# Trap depth from the gate-bias slope of capture and emission times

## Result and conventions

An n-channel transistor has an oxide of thickness $t$. The coordinate $z$ runs from the channel interface ($z=0$) to the gate ($z=t$), and an electron trap sits at $z=x$. Source, drain and body are grounded, so the channel Fermi level $E_F$ is fixed. The elementary charge is $q>0$, and an electron carries $-q$.

- $\tau_c$ is the mean time the empty trap waits for a capture.
- $\tau_e$ is the mean time the filled trap waits for an emission.
- $\psi_s$ is the potential at the interface relative to the neutral body, and $s=d\psi_s/dV_G$.

The result to be derived is

$$\frac{d}{dV_G}\ln\frac{\tau_c}{\tau_e}=-\frac{q}{kT}\left[s+\frac{x}{t}(1-s)\right].$$

With a pinned surface potential, $s=0$ and the slope is $-(q/kT)(x/t)$.

**Predict.** Does a higher gate voltage make capture faster or slower relative to emission?

**Answer.** For $0\le s<1$ and $0<x<t$ the bracket is positive, so $\tau_c/\tau_e$ falls. Capture becomes faster relative to emission. Each route below must reproduce this sign.

## Route 1: transition rates and the shifted trap level

### Step 1. Add up the rates

Let a channel state of energy $E$ be occupied with probability

$$f(E)=\frac{1}{1+e^{(E-E_F)/kT}}.$$

If that state is occupied, its electron enters the empty trap at rate $w_c(E)$. If the state is empty, the trapped electron leaves into it at rate $w_e(E)$. Summing over channel states gives

$$\frac1{\tau_c}=\sum_E w_c(E)f(E),\qquad \frac1{\tau_e}=\sum_E w_e(E)[1-f(E)].$$

The lattice supplies or takes up the energy difference. With the lattice in equilibrium at temperature $T$, detailed balance for each channel state requires

$$w_e(E)=\gamma\,w_c(E)\,e^{(E_T-E)/kT}.$$

Here $E_T$ is the trap level, including lattice relaxation, and $\gamma$ is a bias-independent degeneracy factor.

**Predict.** The rates $w_c(E)$ contain the tunnelling probability and the thermal barrier. Must you know them to find $\tau_c/\tau_e$?

**Answer.** No. The Fermi function obeys $1-f=f\,e^{(E-E_F)/kT}$. Insert this and the detailed-balance relation into the emission sum:

$$\frac1{\tau_e}=\gamma\sum_E w_c(E)\,e^{(E_T-E)/kT}\,e^{(E-E_F)/kT}f(E).$$

The energy $E$ cancels from the exponents, which leaves

$$\frac1{\tau_e}=\gamma\,e^{(E_T-E_F)/kT}\,\frac1{\tau_c}.$$

Therefore

$$\ln\frac{\tau_c}{\tau_e}=\ln\gamma+\frac{E_T-E_F}{kT}.$$

The rates may depend on bias; they still cancel at each bias.

### Step 2. Find the potential change at the trap

Change the gate voltage by $\delta V_G$ while all other oxide charge stays fixed. With a laterally uniform channel and no lateral field through the side edges, the change $\delta\phi(z)$ of the oxide potential obeys

$$\frac{d^2\delta\phi}{dz^2}=0.$$

At the two faces of the oxide,

$$\delta\phi(0)=\delta\psi_s=s\,\delta V_G,\qquad \delta\phi(t)=\delta V_G.$$

The second condition takes the gate to be metallic, with no potential drop inside it.

**Predict.** What is $\delta\phi(x)$? Check your answer at both faces before reading on.

**Answer.** The solution is the straight line between the boundary values:

$$\delta\phi(x)=s\,\delta V_G+\frac{x}{t}(1-s)\,\delta V_G.$$

The first term moves the whole oxide with the interface. The second is the trap's share of the change in oxide voltage.

### Step 3. Shift the level

An electron at potential $\phi$ has electrostatic energy $-q\phi$. With the relaxation energy independent of bias, $\delta E_T=-q\,\delta\phi(x)$. Since $E_F$ and $\gamma$ are fixed,

$$\frac{d}{dV_G}\ln\frac{\tau_c}{\tau_e}=\frac1{kT}\frac{dE_T}{dV_G}=-\frac{q}{kT}\left[s+\frac{x}{t}(1-s)\right].$$

This completes the first derivation.

## Route 2: grand potential and the charge drawn onto the gate

This route uses neither the transition rates nor the shift of a trap level. It asks how much charge the gate gains when the trap fills.

### Step 1. Turn times into probabilities

The trap alternates between empty intervals of mean length $\tau_c$ and filled intervals of mean length $\tau_e$. Its long-time probabilities therefore satisfy $P_f/P_e=\tau_e/\tau_c$, where the subscripts $f$ and $e$ denote filled and empty.

Let $\Omega_f$ and $\Omega_e$ be the grand potentials of the whole structure with the trap held filled or empty. The electron on the trap comes from the grounded channel reservoir. Equilibrium with that reservoir gives

$$\frac{P_f}{P_e}=e^{-(\Omega_f-\Omega_e)/kT},\qquad \ln\frac{\tau_c}{\tau_e}=\frac{\Omega_f-\Omega_e}{kT}.$$

### Step 2. Differentiate with respect to gate voltage

The gate is a second reservoir, with electron electrochemical potential $\mu_G=E_F-qV_G$. If it holds $N_G$ electrons on average, then at fixed temperature and fixed $E_F$

$$d\Omega=-N_G\,d\mu_G=qN_G\,dV_G.$$

**Predict.** The gate also contains fixed positive charge. Does it affect the slope of $\Omega_f-\Omega_e$?

**Answer.** It is the same in both trap states, so it cancels. Write $\Delta Q_G$ for the gate charge with a filled trap minus that with an empty trap, at equal $V_G$. Then $\Delta Q_G=-q(N_{G,f}-N_{G,e})$, and

$$\frac{d}{dV_G}\ln\frac{\tau_c}{\tau_e}=-\frac{\Delta Q_G}{kT}.$$

The slope thus measures the charge that one trapped electron draws onto the gate.

### Step 3. Average the field of the trapped electron

Let $A$ be the gate area, $\varepsilon$ the oxide permittivity, and $\Phi(z)$ the area average of the potential change caused by the trapped electron. With no lateral field through the side edges, the lateral part of Poisson's equation integrates to zero. What remains is

$$\varepsilon\frac{d^2\Phi}{dz^2}=\frac{q}{A}\,\delta(z-x),\qquad \Phi(t)=0.$$

The second condition holds because the gate voltage is fixed.

Gauss's law at the gate gives $\Phi'=\Delta Q_G/(\varepsilon A)$ for $x<z<t$. The delta function lowers this slope by $q/(\varepsilon A)$ on the channel side, so $\Phi'=(\Delta Q_G-q)/(\varepsilon A)$ for $0<z<x$. With $C_{ox}=\varepsilon A/t$, integration across the oxide gives

$$-\Phi(0)=\frac{\Delta Q_G(t-x)+(\Delta Q_G-q)x}{\varepsilon A}=\frac{\Delta Q_G-qx/t}{C_{ox}}.$$

Let the semiconductor respond linearly and uniformly, with total capacitance $C_s$. Its induced charge is $-C_s\Phi(0)$. Overall neutrality then requires

$$\Delta Q_G-q-C_s\Phi(0)=0.$$

**Predict.** Suppose $C_s/C_{ox}\to\infty$. What fraction of $q$ appears on the gate?

**Answer.** Eliminate $\Phi(0)$ from the two equations:

$$\Delta Q_G\left(\frac1{C_{ox}}+\frac1{C_s}\right)=q\left(\frac{x/t}{C_{ox}}+\frac1{C_s}\right),$$

$$\Delta Q_G=q\,\frac{C_{ox}+(x/t)\,C_s}{C_{ox}+C_s}.$$

In the stated limit the fraction is $x/t$.

### Step 4. Replace the capacitances by $s$

For a small gate step without a change of trap state, the charge added to the gate balances that added to the semiconductor:

$$C_{ox}(\delta V_G-\delta\psi_s)=C_s\,\delta\psi_s.$$

Hence

$$s=\frac{C_{ox}}{C_{ox}+C_s},\qquad 1-s=\frac{C_s}{C_{ox}+C_s}.$$

The gate charge becomes $\Delta Q_G=q[s+(x/t)(1-s)]$. Substitution into the result of Step 2 gives

$$\frac{d}{dV_G}\ln\frac{\tau_c}{\tau_e}=-\frac{q}{kT}\left[s+\frac{x}{t}(1-s)\right].$$

This completes the second derivation.

## What each route assumes

**Both routes** take one trap with two charge states, exchanging electrons with a channel in equilibrium at $E_F$ and $T$. Exchange between trap and gate is excluded. The gate is metallic, the oxide has one permittivity, and its other charges do not change with bias. The channel is laterally uniform, and no lateral field crosses the side edges.

**Route 1** further assumes:

- The lattice is in equilibrium, and detailed balance holds for each channel state.
- The degeneracy factor and relaxation energy do not depend on gate bias.
- The trap level follows the local potential produced by the gate and the channel.

**Route 2** further assumes:

- The structure with the trap held in either state has an equilibrium grand potential, with gate and channel as separate reservoirs.
- The semiconductor responds linearly to the trapped electron, with the same $C_s$ that governs a small gate step.

## Use the result: from slope to depth

Define the dimensionless slope

$$m=-\frac{kT}{q}\frac{d}{dV_G}\ln\frac{\tau_c}{\tau_e}=s+\frac{x}{t}(1-s).$$

For $s<1$, solving for the depth gives

$$x=t\,\frac{m-s}{1-s}.$$

Consider a model n-channel transistor in strong inversion with a 2 nm SiO₂ gate oxide at 300 K. Let $s$ have the assumed value 0.05, and let the given slope of $\ln(\tau_c/\tau_e)$ be −13 V$^{-1}$.

**Predict.** If you set $s=0$ when reading the depth, will the trap appear too close to the channel or too far from it?

**Answer.** The pinned formula returns $x_0=tm$. Inserting $m$ gives

$$x_0-x=s(t-x).$$

This is positive for $s>0$ and $x<t$, so the trap appears too far from the channel. For the model transistor:

| Quantity | Value |
|---|---|
| dimensionless slope $m$ | 0.336 |
| depth with the assumed $s$ | 0.602 nm |
| depth with $s=0$ | 0.672 nm |
| difference $x_0-x$ | 0.0699 nm |

**Last check.** Raise $V_G$ by 0.1 V and hold the slope constant over this step. By what factor does $\tau_c/\tau_e$ change?

**Answer.** Integrating the constant slope multiplies the ratio by 0.273. The factor is below 1, in agreement with the sign predicted at the start.

The depth $x$ that includes $s$ is compared with the pinned reading $x_0$ as $s$ varies, for the same slope of −13 V$^{-1}$, an oxide of 2 nm and 300 K. The two agree at $s=0$, and $x$ falls further below $x_0$ as $s$ grows. At the assumed $s$ of 0.05 the gap is 0.0699 nm.

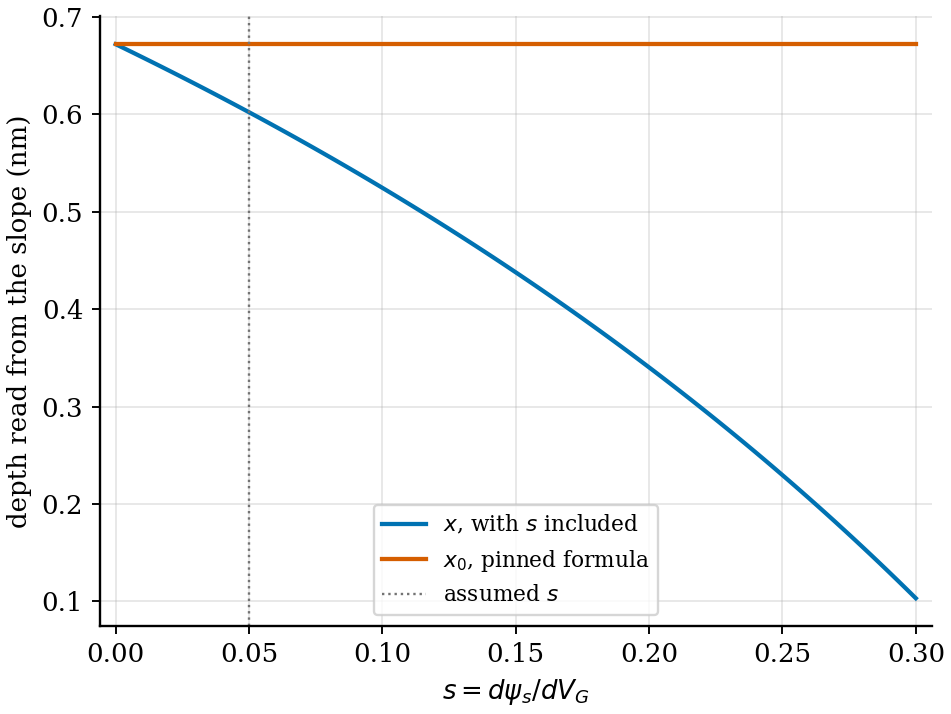

